Waveform error bound for a current-source cell model

Lecturer: A logic cell drives a constant load capacitance C. Its output voltage V(t) obeys

C dV/dt = −I(Vin, V),

where I is counted positive when it leaves the output node and discharges C. A cell model replaces I by a current J and produces a waveform U(t):

C dU/dt = −J(Vin, U).

Both equations have the same C and the same continuous input Vin(t). I and J are continuous, and I has a continuous derivative with respect to the output voltage. The voltage error is e = U − V.

Student: You know how wrong the current is, and you want to know how wrong the voltage is. Doesn't a current error just pile up on the capacitor for as long as you wait?

Lecturer: That depends on what the cell does with a wrong voltage. We start there.

PROBLEM 1. The error equation

Suppose |J − I| ≤ d when both currents are taken at the same pair (Vin, U), and ∂I/∂V ≥ g > 0 at every output voltage between V(t) and U(t). Show that

C de/dt = −G(t) e − r(t), with G(t) ≥ g and |r(t)| ≤ d.

Solution

Lecturer: Subtract the two equations, then add and subtract I(Vin, U):

C de/dt = −[I(Vin, U) − I(Vin, V)] − [J(Vin, U) − I(Vin, U)].

The second bracket is r(t), and |r| ≤ d by premise.

Student: The first bracket is a difference of a nonlinear function. You can't replace it by slope times e without a Taylor error.

Lecturer: I can, if the slope is averaged along the segment from V to U:

I(Vin, U) − I(Vin, V) = e ∫₀¹ ∂I/∂V(Vin, V + σe) dσ = G(t) e.

This is the fundamental theorem of calculus in the variable σ, so there is no remainder. Each slope under the integral is at least g, hence so is their average G.

Student: But I have the model's table, not the true current. How would I know the true slope?

Lecturer: Add and subtract J(Vin, V) instead. If J also has a continuous derivative, G becomes the average slope of J, and r becomes J − I at the true voltage V. The equation keeps its form, with g now a lower bound on the model's slope and d a bound on the current error along the true waveform.

PROBLEM 2. Solving for the error

Solve the error equation for any continuous G(t) and r(t) and any initial error e(0).

Solution

Lecturer: Define Φ(t) = (1/C) ∫₀ᵗ G(u) du, so that dΦ/dt = G/C. Then

d/dt [e exp(Φ)] = exp(Φ) [de/dt + G e/C] = −(r/C) exp(Φ).

Integrate from 0 to t and divide by exp(Φ(t)):

e(t) = e(0) exp(−Φ(t)) − (1/C) ∫₀ᵗ r(s) exp(−[Φ(t) − Φ(s)]) ds.

Student: G depends on V and U, and U depends on e. Isn't this circular?

Lecturer: It would be circular as a recipe for computing e. As a statement about two waveforms that exist, it is sound: once V(t) and U(t) are given, G(t) and r(t) are definite functions of time, and the identity holds for them. We need two facts about these functions, G ≥ g and |r| ≤ d.

Student: And the exponential under the integral?

Lecturer: It is the weight with which a current error made at time s survives until t. Because G is positive, the weight is less than 1 for every s < t. The cell forgets old errors.

PROBLEM 3. The bound

Let both waveforms start at the same voltage, e(0) = 0. Show that

|e(t)| ≤ B(t) = (d/g) [1 − exp(−g t/C)],

and decide whether a smaller bound could follow from the same premises.

Solution

Lecturer: From G ≥ g we get Φ(t) − Φ(s) ≥ g (t − s)/C for s ≤ t. The weight is therefore at most exp(−g (t − s)/C). With |r| ≤ d,

|e(t)| ≤ (d/C) ∫₀ᵗ exp(−g (t − s)/C) ds = (d/g) [1 − exp(−g t/C)].

Student: I would have taken absolute values at the start. With |G| ≤ L, I get C d|e|/dt ≤ L|e| + d, and that gives a growing exponential.

Lecturer: It gives |e| ≤ (d/L) [exp(L t/C) − 1], which is true and much less informative. By keeping only the size of G, you admit a cell with G = −L, which amplifies its own error. The sign of G is what turns growth into saturation: B(t) stays below d/g at all times for which the premises hold.

Student: Fine, but perhaps a cleverer argument beats yours.

Lecturer: Take a cell with I = I₀ + gV and a model with J = I − d. Then G = g and r = −d at all times, and the solution of Problem 2 gives e(t) = B(t). The premises allow this pair, so no smaller bound can follow from them.

Student: And if the starting voltages differ?

Lecturer: Then the first term of Problem 2 survives, and the bound becomes |e(0)| exp(−g t/C) + B(t).

PROBLEM 4. Vanishing output conductance

Find the limit of B(t) as g → 0 at fixed t, and show that B(t) never exceeds this limit.

Solution

Student: Here I think the bound breaks. The factor d/g goes to infinity.

Lecturer: The bracket goes to zero at the same rate. Put x = g t/C. Then

B(t) = (d t/C) · [1 − exp(−x)]/x.

Since 1 − exp(−x) = x − x²/2 + …, the fraction tends to 1, and B(t) → d t/C.

Student: A limit of bounds isn't yet a bound for a cell whose conductance is zero.

Lecturer: So go back to Problem 2. If all we know is G ≥ 0, the weight is at most 1, and with e(0) = 0 the integral gives |e(t)| ≤ d t/C directly. This is your pile-up on the capacitor.

For g > 0, write 1 − exp(−x) = ∫₀ˣ exp(−u) du. The integrand is at most 1, so the integral is at most x, and B(t) ≤ d t/C. Together with Problem 3, B(t) lies below both the line d t/C and the ceiling d/g. The two meet at t = C/g.

How does the bound pass from the line to the ceiling? With B(t) plotted in units of d/g against g t/C, one curve serves for all positive values of d, g and C. It leaves the origin along the line, bends away below both limits to reach 0.632 of the ceiling where they meet, and then approaches the ceiling from below.

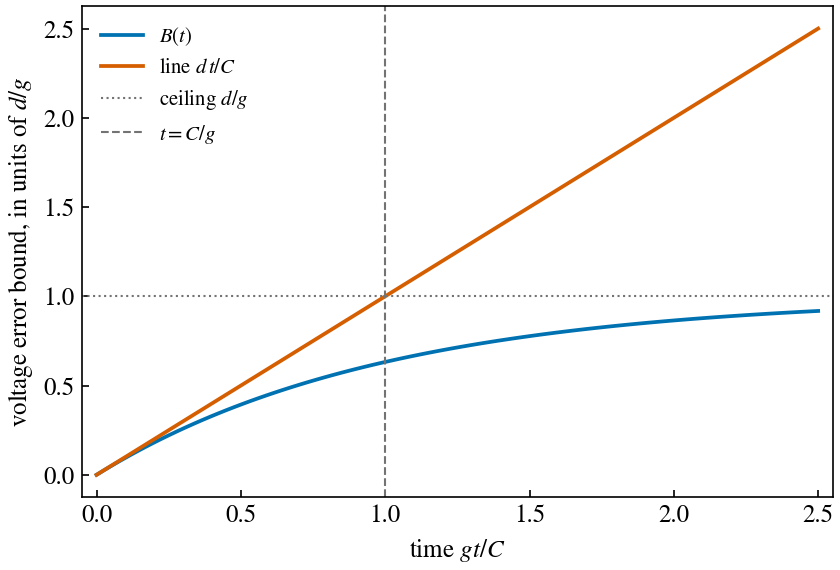

PROBLEM 5. From voltage error to delay error

Let V reach a threshold Vth at time tV, and let U reach it at time tU. The premises of Problem 3 hold up to tU, and between the two crossing times the true current satisfies I ≥ Imin > 0. Bound |tU − tV|.

Solution

Lecturer: At time tU the model sits at the threshold, so U(tU) = Vth = V(tV). Hence

V(tU) − V(tV) = V(tU) − U(tU) = −e(tU).

Between the crossings |dV/dt| = I/C ≥ Imin/C. By the mean value theorem, |V(tU) − V(tV)| ≥ (Imin/C) |tU − tV|. Combining the two,

|tU − tV| ≤ C |e(tU)|/Imin ≤ C B(tU)/Imin.

Student: Why evaluate B at tU? The true crossing is the one I care about.

Lecturer: Because tU comes out of the simulation, while tV is the unknown. The bound uses the time you have.

PROBLEM 6. A FinFET cell at 0.75 V

A model FinFET cell has a supply of 0.75 V and an output conductance of 20 µS. Assume a load C = 2 fF and a current error limit d = 1 µA. The input is held high from t = 0, and both waveforms start at the supply voltage. For output voltages from an assumed 0.3 V up to the supply, take I = I₀ + gV with an assumed I₀ = 30 µA. The cell model draws too little current by the full amount, J = I − d. Find the voltage error bound when the model crosses half the supply, and compare the delay error with its bound.

Solution

Lecturer: First the scales. The time constant is C/g = 100 ps, and the ceiling is d/g = 50 mV.

Next the crossing time of the model. Its current is (I₀ − d) + gU, so the equation is linear and

tU = (C/g) ln{[VDD + (I₀ − d)/g] / [VDD/2 + (I₀ − d)/g]} = 18.69 ps.

The bound at that time is

B(tU) = (d/g) [1 − exp(−g tU/C)] = 8.52 mV,

which is 1.14 per cent of the supply.

Student: You could have skipped the conductance and used d t/C.

Lecturer: That gives 9.34 mV. The ratio of the two bounds is 0.912, and this is what the conductance buys by time tU.

Student: Now the delay. You chose the true cell, so I want the actual error, not just a bound.

Lecturer: Replace I₀ − d by I₀ in the logarithm. The true crossing comes at tV = 18.23 ps, so the model is late by 0.4556 ps.

For the bound we need Imin. The model discharges more slowly, so tV < tU, and between these times V falls from VDD/2 to VDD/2 − e(tU), which is no lower than VDD/2 − B(tU). Therefore

Imin = I₀ + g [VDD/2 − B(tU)] = 37.3 µA,

|tU − tV| ≤ C B(tU)/Imin = 0.4566 ps.

The actual delay error respects the bound.

Student: Your current law holds only above 0.3 V. Did the waveforms stay there?

Lecturer: At tU the true voltage is 0.366 V, and the model is higher, at half the supply. Both waveforms have been falling since t = 0, so they stayed inside the range up to tU, and every slope between them was g.

Student: And the voltage error itself?

Lecturer: Half the supply minus that true voltage is 8.52 mV, equal to B(tU). This is the pair from Problem 3 that attains the bound. Any other model with the same d, started at the same voltage on this cell, has |e(t)| ≤ B(t) as long as both waveforms remain in the stated range.